Saturation of capacitor area in a tapered trench

A storage capacitor built on the wall of a round hole gains area as the hole is etched deeper. If the wall leans inward, each further unit of depth adds a narrower ring than the one before, and the sum of all rings is finite. This section derives the limiting area and the ceiling it sets on the capacitance.

**Premises and conventions**

1. The hole is circular about a vertical axis. Depth z is measured downward from the opening at z = 0, and the opening has radius R.

2. The wall is straight and leans inward by a constant angle θ from the vertical, with 0 < θ < 90°. Etching deeper changes neither R nor θ.

3. The hole ends at depth H in a flat floor, or in a point if its radius has shrunk to zero.

4. The storage electrode coincides with the wall and floor of the hole; its own thickness is set to zero. A dielectric of permittivity ε and uniform thickness t covers it on the inside, and the counter-electrode, called the plate, fills the remaining space. Only this inner surface stores charge.

**Closure depth**

Going down by dz moves the wall inward by dz tan θ. The radius at depth z is therefore

r(z) = R − z tan θ.  (1)

A radius cannot be negative, so the profile ends where r = 0, at the closure depth

z_c = R / tan θ.  (2)

Every hole allowed by the premises has H ≤ z_c. Further etching under the same premises cannot extend the wall beyond this point.

**Wall area at finite depth**

Consider the ring of wall between z and z + dz. Its circumference is 2πr(z). Its width is measured along the slanted wall:

dℓ = √(dz² + dr²) = dz √(1 + tan²θ) = dz / cos θ.

The wall area down to depth H is the sum of these rings:

A_w(H) = (2π / cos θ) ∫₀ᴴ (R − z tan θ) dz
= (2π / cos θ) (RH − ½H² tan θ).  (3)

To expose the limit, write r_b = R − H tan θ for the radius at the bottom. Then

R² − r_b² = 2RH tan θ − H² tan²θ = 2 tan θ (RH − ½H² tan θ).

Solving for the bracket and inserting it in (3), with tan θ cos θ = sin θ, gives

A_w(H) = π(R² − r_b²) / sin θ.  (4)

Equation (4) has a direct geometric meaning. A wall element of area dA, seen from above, covers an area dA sin θ of the opening. Because the radius falls steadily with depth, the views of different rings do not overlap. Together they cover the annulus between r_b and R, whose area is π(R² − r_b²). Dividing by sin θ returns the wall area.

**The limit and the approach to it**

Since r_b² ≥ 0, equation (4) gives

A_w(H) ≤ A_max = πR² / sin θ.  (5)

Equality holds at closure, where r_b = 0. The wall area is thus at most 1/sin θ times the area of the opening, and this ratio does not depend on R.

With the scaled depth u = H/z_c, the bottom radius is r_b = R(1 − u), and (4) becomes

A_w / A_max = 1 − (1 − u)², 0 ≤ u ≤ 1.  (6)

At half the closure depth the wall already has three quarters of its limiting area. To reach a fraction f of the limit, solve (6) for the root between 0 and 1:

u_f = 1 − √(1 − f).  (7)

The gain per unit depth follows by differentiating (3):

dA_w/dH = 2π(R − H tan θ) / cos θ = 2πr_b / cos θ.  (8)

It falls linearly with depth and vanishes at closure. This is the saturation.

**Including the floor**

The floor adds an area πr_b². The total electrode area is

A(H) = π(R² − r_b²) / sin θ + πr_b²
= [πR² − (1 − sin θ)πr_b²] / sin θ.  (9)

Because sin θ < 1, the subtracted term is not negative. Hence A(H) ≤ A_max as well: the floor does not raise the limit.

**A wall whose lean varies with depth**

Suppose the lean θ(z) varies but stays between a smallest value θ_m > 0 and 90°. Along the wall the radius changes by |dr| = dℓ sin θ(z), so a ring has area 2πr |dr| / sin θ(z). Since sin θ(z) ≥ sin θ_m,

A_w ≤ (1 / sin θ_m) ∫ 2πr dr = π(R² − r_b²) / sin θ_m ≤ πR² / sin θ_m,

where the integral runs from r_b to R. The smallest lean therefore sets a valid bound for a curved profile.

**Capacitance with a thin dielectric**

Return to constant θ. Let t be small compared with the radius everywhere on the electrode and with the depth H. Apart from edge regions whose contribution is neglected in this thin-dielectric model, the field across the film is V/t at voltage V. The charge per area is εV/t, and the capacitance is

C_thin = εA(H)/t ≤ επR² / (t sin θ).  (10)

At fixed ε, t and θ the ceiling varies as R². Halving the opening radius divides it by four. Conversely, a required capacitance C* can be reached in this model only if

sin θ ≤ επR² / (tC*).  (11)

Near closure the radius tends to zero, so the assumption that t is small compared with it fails at the tip. The ceiling in (10) must therefore be established without that assumption.

**The ceiling for a finite thickness**

Let t < R cos θ and t < H, so that the plate has a finite opening radius and some depth. Take the dielectric to be linear, uniform and free of space charge, and let no electric flux cross its exposed edge in the opening plane.

Set the storage electrode to potential 0 and the plate to V. The true potential φ₀ obeys ∇²φ₀ = 0. Let φ = φ₀ + η be any continuous, piecewise smooth trial potential with the same electrode values, so that η = 0 on both electrodes. Then

∫|∇φ|² dv = ∫|∇φ₀|² dv + ∫|∇η|² dv + 2∫∇φ₀·∇η dv.

Integration by parts turns the last integral into a surface integral of η ∂φ₀/∂n minus a volume integral of η∇²φ₀. The surface term vanishes on the electrodes because η = 0, and on the open edge because no flux crosses it. The volume term vanishes by Laplace's equation. The true potential thus minimises the integral. Since the stored energy is ½CV² = ½ε∫|∇φ₀|² dv, every trial potential gives an upper bound:

C ≤ (ε/V²) ∫|∇φ|² dv.  (12)

Choose φ = Vd/t, where d is the smaller of the distances to the conical wall and to the floor. This d is 0 on the storage electrode and t on the plate. Its gradient has magnitude 1 except on surfaces of zero volume, where the nearest boundary changes. Equation (12) then gives

C ≤ (ε/t²) × (volume of dielectric).  (13)

The volume is the sum of thin layers at distances s from the electrode, each of area S(s) and thickness ds. The wall part of such a layer is a cone with the same angle θ. Its opening radius is

R_s = R − s/cos θ,

because a displacement s normal to the wall corresponds to a horizontal displacement s/cos θ. If the cone has not closed before reaching depth H − s, it ends there in a disc of radius ρ_s. Applying (9) to this smaller hole gives

S(s) = π(R_s² − ρ_s²) / sin θ + πρ_s² ≤ πR_s² / sin θ.

If the cone has closed earlier, S(s) = πR_s²/sin θ, and the same bound holds. Integrating over the layers,

C ≤ (επ / (t² sin θ)) ∫₀ᵗ (R − s/cos θ)² ds.

With a = t/(R cos θ), which lies between 0 and 1, the integral equals R²t(1 − a + a²/3). Therefore

C ≤ [επR² / (t sin θ)] (1 − a + a²/3).  (14)

The last factor is less than 1, since a²/3 < a. The thin-dielectric ceiling is thus an upper bound at finite thickness too, and (14) is the sharper bound. Neither contains the depth H.

**Numerical illustration**

Take a mould hole with an opening diameter of 25 nm and a wall angle of 0.15°. The opening radius is R = 12.5 nm and the opening area is 491 nm². From (2) and (5),

z_c = 4775 nm,
1/sin θ = 382,
A_max = 1.88 × 10⁵ nm².

For an assumed etch depth of 1500 nm, the bottom radius is 8.57 nm. Equation (4) gives a wall area of 9.93 × 10⁴ nm², which is 53.0 % of the limit.

By (7), nine tenths of the limit is reached at a depth of 3265 nm. The last tenth would take a further 1510 nm, a longer stretch than the whole assumed etch depth.

The wall area A_w is plotted against the etch depth H, from the opening down to closure, for the opening diameter of 25 nm and the wall angle of 0.15°. The curve rises steeply at first, then flattens steadily and meets the limit A_max with zero slope at closure. The vertical line marks the depth at which nine tenths of the limit is reached.

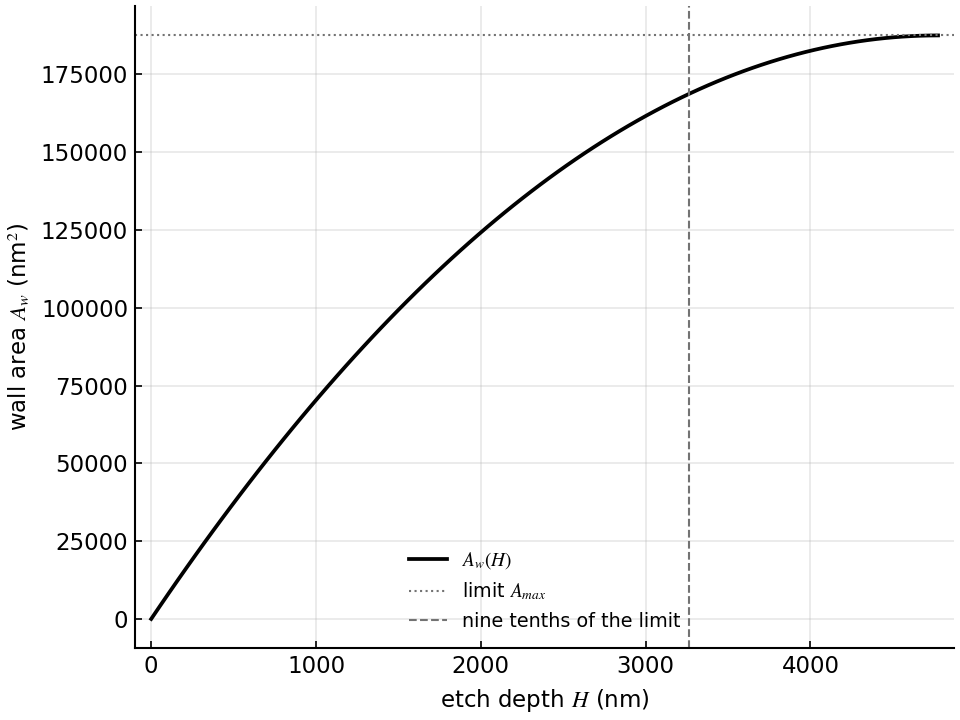

For the capacitance, use a model dielectric with an assumed relative permittivity of 40 and an assumed thickness of 5 nm. The thin-dielectric ceiling (10) is 13.3 fF. Here a = 0.400, and the finite-thickness bound (14) lowers the ceiling to 8.68 fF. Within the stated premises, no increase in etch depth can carry this model capacitor above that value.